# Flux sum rule for the Fresnel edge shadow

**Goal.** An opaque edge casts a shadow across a gap $g$. Two facts are to be shown: the light entering the geometric shadow equals the net light missing from the lit side, and its amount is

$$L=\frac{1}{2\pi}\sqrt{\frac{\lambda g}{2}} .$$

A model with two sites shows the first fact in closed form. The second is then derived for a single edge and compared with the model.

## 1. Premises and conventions

The light is a monochromatic scalar wave of wavelength $\lambda$ in a gap of refractive index 1, at normal incidence. The mask is thin, and transmits the field fully or not at all. Nothing varies along the edge direction. The time factor is $e^{-i\omega t}$, and the carrier $e^{ikz}$ with $k=2\pi/\lambda$ is removed, leaving an envelope $u(x,z)$ that obeys the paraxial equation

$$\partial_z u=\frac{i}{2k}\,\partial_x^2u .$$

A component $e^{2\pi i f x}$ therefore acquires the factor $e^{-i\pi\lambda z f^2}$. The clear field is $u=1$, so $|u|^2$ is intensity relative to the clear field. Its integral over $x$ is a length: the width of a clear-field strip carrying the same flux per unit edge length.

The numbers use $\lambda=$ 248 nm and $g=$ 3 µm.

## 2. The two-site model

Take a periodic mask of period $P$, open for $0<x<P/2$ and opaque for $P/2<x<P$. Choose the period so that

$$P^2=2\lambda g .$$

For the stated gap, $P=$ 1.22 µm. Order $m$ has $f=m/P$, and its factor at the wafer is $e^{-i\pi m^2/2}$.

> **Predict.** How many different values can this factor take?

Two. If $m$ is even, $m^2$ is a multiple of 4 and the factor is $1$. If $m$ is odd, $m^2$ is one more than a multiple of 8 and the factor is $-i$.

Even orders repeat after a shift by $P/2$; odd orders change sign. The field at $x$ thus mixes with the field at $x+P/2$ alone. One lit point and its dark partner form a closed two-site system. Its modes are $(1,1)$, with factor $1$, and $(1,-1)$, with factor $-i$. In the order (lit, dark), propagation is the matrix

$$U=\frac12\begin{pmatrix}1-i&1+i\\1+i&1-i\end{pmatrix}.$$

The mask prepares $(1,0)$, which becomes

$$U\begin{pmatrix}1\\0\end{pmatrix}=\frac12\begin{pmatrix}1-i\\1+i\end{pmatrix}.$$

> **Predict.** What are the intensities on the two sites?

Both are $\tfrac12$. The dark site has gained $\tfrac12$ and the lit site has lost $\tfrac12$. Each site stands for a strip of width $P/2$, so the leak per period is $P/4$, and so is the deficit. A period contains two edges, related by mirror symmetry, which gives

$$\ell_2=\frac P8=\frac{\sqrt{2\lambda g}}{8}$$

per edge, or 152 nm.

The balance does not depend on the special period. Since $U^\dagger U=1$, the total flux is conserved, and whatever the dark site gains the lit site loses. The amount $\ell_2$ does depend on the period, because each edge has neighbours. The next step removes them.

## 3. One edge: count the light crossing its plane

Let the mask be open for $x>0$ and opaque for $x<0$. Multiplying the paraxial equation by $u^*$ and taking twice the real part gives a conservation law:

$$\partial_z|u|^2=-\partial_xJ,\qquad J=\frac1k\,\mathrm{Im}\,(u^*\partial_xu).$$

Light enters the shadow by crossing the plane $x=0$ below the edge. Two quantities at that plane are needed: $u$ and $\partial_xu$.

The field is the integral of the Fresnel kernel over the opening:

$$u(x,z)=\int_{-\infty}^{x}K(s,z)\,ds,\qquad K(s,z)=\frac{e^{-i\pi/4}}{\sqrt{\lambda z}}\,e^{i\pi s^2/(\lambda z)} .$$

> **Predict.** What is $u(0,z)$, and does it change with $z$?

The kernel is even in $s$ and its full integral is 1, so $u(0,z)=\tfrac12$ for every $z>0$. The slope is the kernel itself: $\partial_xu(0,z)=K(0,z)=e^{-i\pi/4}/\sqrt{\lambda z}$. Hence

$$J(0,z)=\frac{\lambda}{2\pi}\cdot\frac12\cdot\frac{-1}{\sqrt2\,\sqrt{\lambda z}}
=-\frac{1}{4\pi\sqrt2}\sqrt{\frac{\lambda}{z}} .$$

The minus sign means flow towards negative $x$, into the shadow. Integrating over the gap gives

$$L=\int_0^g\frac{1}{4\pi\sqrt2}\sqrt{\frac{\lambda}{z}}\,dz
=\frac{1}{2\pi}\sqrt{\frac{\lambda g}{2}} .$$

The coefficient of $\sqrt{\lambda g}$ is 0.113. For the stated gap, $L=$ 97.1 nm.

## 4. Close the balance at the far ends

The count assumed that no flux escapes at large distance $X$ from the edge and that the balance starts from zero at the mask.

**Shadow side.** One integration by parts of the integral for $u$ gives

$$|u(-X,z)|\le\frac{\sqrt{\lambda z}}{\pi X}.$$

With $|K|=1/\sqrt{\lambda z}$ this yields $|J(-X,z)|\le\lambda/(2\pi^2X)$. Its integral over the gap vanishes as $X\to\infty$. The bound also makes the shadow intensity integrable. Because $u$ depends on $x/\sqrt{\lambda z}$ alone, the shadow flux is a finite constant times $\sqrt{\lambda z}$, and so starts from zero.

**Lit side.** The even kernel gives $u(X,z)=1-u(-X,z)$. Therefore

$$J(X,z)=\frac1k\,\mathrm{Im}\,K(X,z)-\frac1k\,\mathrm{Im}\,[u^*(-X,z)K(X,z)].$$

The second term obeys the bound just found.

> **Predict.** The first term has an amplitude independent of $X$. Does it spoil the balance?

No. With $v=1/z$, its integral over the gap is proportional to the imaginary part of

$$e^{-i\pi/4}\int_{1/g}^{\infty}v^{-3/2}e^{i\pi X^2v/\lambda}\,dv .$$

Since $v^{-3/2}$ is integrable on this range, the Riemann–Lebesgue lemma sends the integral to zero as $X\to\infty$. The departure of the lit field from 1 has the same magnitude as the shadow field at the mirror point, so it too vanishes in mean square at the mask. The lit side then loses what crosses $x=0$:

$$\lim_{X\to\infty}\int_0^X\left(1-|u|^2\right)dx=L .$$

This is a net deficit: bright fringes count as negative contributions.

The light gained in the shadow is compared here with the light missing from the lit side, each counted from the edge out to a distance $X$, for $\lambda=$ 248 nm and $g=$ 3 µm. The gain rises steadily towards $L$, while the deficit first overshoots $L$ and then swings with the fringes, less and less as $X$ grows. At finite $X$ the two generally differ; their common limit is $L$.

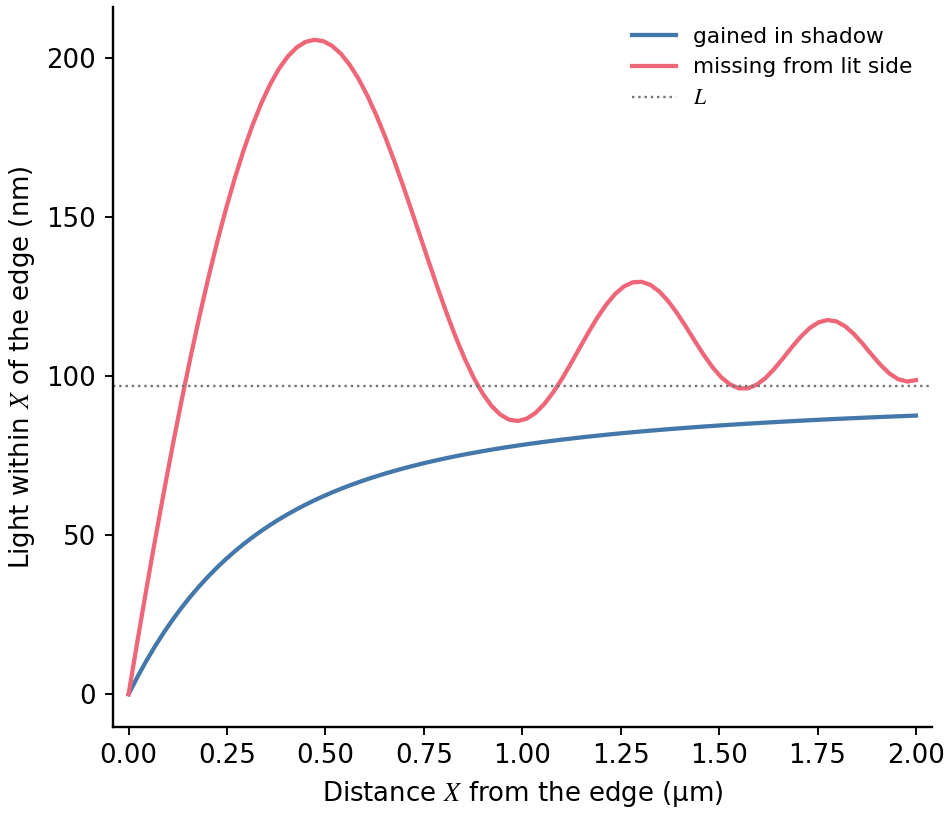

## 5. Compare the model with the edge

> **Predict.** The two-site model and the single edge both scale as $\sqrt{\lambda g}$. What is the ratio of their leaks per edge?

Dividing the two closed forms,

$$\frac{\ell_2}{L}=\frac{\sqrt{2\lambda g}/8}{\sqrt{\lambda g/2}/(2\pi)}=\frac{\pi}{2} .$$

The equality of leak and deficit is the same in both systems; the coefficient is not. To connect the coefficients, keep $\lambda g$ fixed and let the period grow. The half-open mask has the series

$$u(x,0)=\frac12+\frac2\pi\sum_{m\ \mathrm{odd}>0}\frac{\sin(2\pi mx/P)}{m} .$$

Cut the series at a finite order. At the edge $x=0$ the field is still $\tfrac12$ for every $z$, and

$$\partial_xu(0,z)=\frac4P\sum_{m\ \mathrm{odd}>0}e^{-i\pi\lambda zm^2/P^2}.$$

Insert this in $J$, integrate over the gap, and then let the cutoff grow. The cut series converges in mean square, and propagation preserves mean-square distance, so the change in dark flux converges as well. The leak per edge is

$$\ell(P)=\frac{P}{\pi^2}\sum_{m\ \mathrm{odd}>0}\frac{1-\cos(\pi\lambda gm^2/P^2)}{m^2} .$$

**Check the smallest case.** For $P^2=2\lambda g$ every cosine is zero. The sum of $1/m^2$ over odd positive $m$ is $\pi^2/8$, and $\ell=P/8$ returns.

**Widen the period.** Put $y=m\sqrt{\lambda g}/P$, whose spacing is $2\sqrt{\lambda g}/P$. As $P\to\infty$ the sum becomes an integral:

$$\ell\to\frac{\sqrt{\lambda g}}{2\pi^2}\int_0^\infty\frac{1-\cos\pi y^2}{y^2}\,dy .$$

The integrand is continuous and bounded by $2/y^2$ at large $y$, which justifies this limit. Integration by parts turns the integral into $2\pi\int_0^\infty\sin(\pi y^2)\,dy=\pi/\sqrt2$. The limit is $\ell=L$, the single-edge result.

For numbers at finite period, set $P^2=N\lambda g$ with even $N$. The cosine then repeats when $m$ increases by $N$. Grouping equal terms with

$$\sum_{q=-\infty}^{\infty}\frac1{(r+qN)^2}=\frac{\pi^2}{N^2\sin^2(\pi r/N)}$$

leaves a finite sum:

$$\frac{\ell}{L}=\frac{\sqrt2\,\pi}{N^{3/2}}\sum_{\substack{r\ \mathrm{odd}\\0<r<N}}\frac{1-\cos(\pi r^2/N)}{\sin^2(\pi r/N)} .$$

| $N$ | period $P$ (µm) | $\ell/L$ |
|---:|---:|---:|
| 2 | 1.22 | 1.571 |
| 4 | 1.73 | 0.6506 |
| 16 | 3.45 | 1.055 |
| 64 | 6.90 | 1.016 |

The second row lies below 1 and the first above it: neighbouring edges can lower or raise the leak per edge. In the last row the leak differs from the single-edge value by 1.6 percent.

## 6. Try one yourself

> **Predict.** The gap under a single edge is reduced to one quarter. What happens to the leak and to the lit-side deficit?

Both are halved, because both equal $L$ and $L\propto\sqrt g$. For the stated wavelength the new value is 48.5 nm.

For the periodic mask, the same change at fixed $P$ takes $N=2$ to $N=8$. Leak and deficit remain equal, but their common value follows $\ell(P)$, whose cosine terms also change with the gap.